A semiconductor layer with uniform fixed positive charge lies between two flat conducting planes. Itzel and Ravshan are building the charge's share of the potential from sine terms, each zero on both planes; the applied voltage's share is left out. Their one setting is the number of terms kept, and they disagree about what is wrong with the slope when only one is kept.

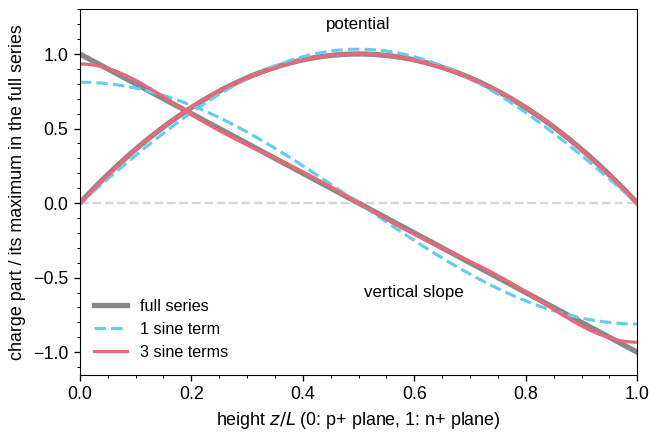

**Ravshan:** The dashed slope starts too low at the p+ plane, about 0.8 instead of 1. I read that as a term that is too small. Scale it up by a quarter and we're done.

**Itzel:** I read it as the wrong shape. No scaling will cure it.

**Ravshan:** How can you tell?

**Itzel:** Follow the dashed slope to height 0.3 and see which side of the grey line it is on.

**Ravshan:** Ah. Enlarging it would make things worse there. All right, it's the shape. But what shape is it missing?

**Itzel:** Look at how the slope curves meet the two planes. The grey one arrives still falling; the other two level off. By Gauss's law, the steepness of that fall is the charge density.

**Ravshan:** So a straight grey line means uniform charge, and a level end means no charge at all. Our truncated series describes a layer that has lost its fixed charge right at the planes!

**Itzel:** With any finite number of terms, yes. Each sine has zero curvature where it vanishes. Adding terms only squeezes the strip that lacks charge closer to the plane. Compare the level stretches of the dashed and salmon curves.

**Ravshan:** Yet the salmon potential practically covers the grey one.

**Itzel:** The potential's terms shrink as $1/n^3$, with only odd $n$ present. Taking the slope multiplies each by $n$, so there they shrink only as $1/n^2$. At the p+ plane every cosine equals 1, so the omitted terms all add with the same sign.

**Ravshan:** Then the shortfall there is the tail of a sum of $1/n^2$. For $N$ terms kept, that tail goes roughly as $1/N$. One term misses about 0.2, so three should miss about $0.2/3\approx0.07$.

**Itzel:** Test it where the salmon slope meets the left axis.

**Ravshan:** It fits. And to bring the miss down to about 0.01, I'd need about $0.2/0.01=20$ terms, up to $n=39$.

**Itzel:** For a potential at mid-height, three are plenty. But the p+ plane is where the charge adds most to the applied field, so the peak field is exactly what a short series underestimates.

**Ravshan:** So I choose $N$ by the quantity I want and the place where I want it, and a good match in the potential doesn't settle it.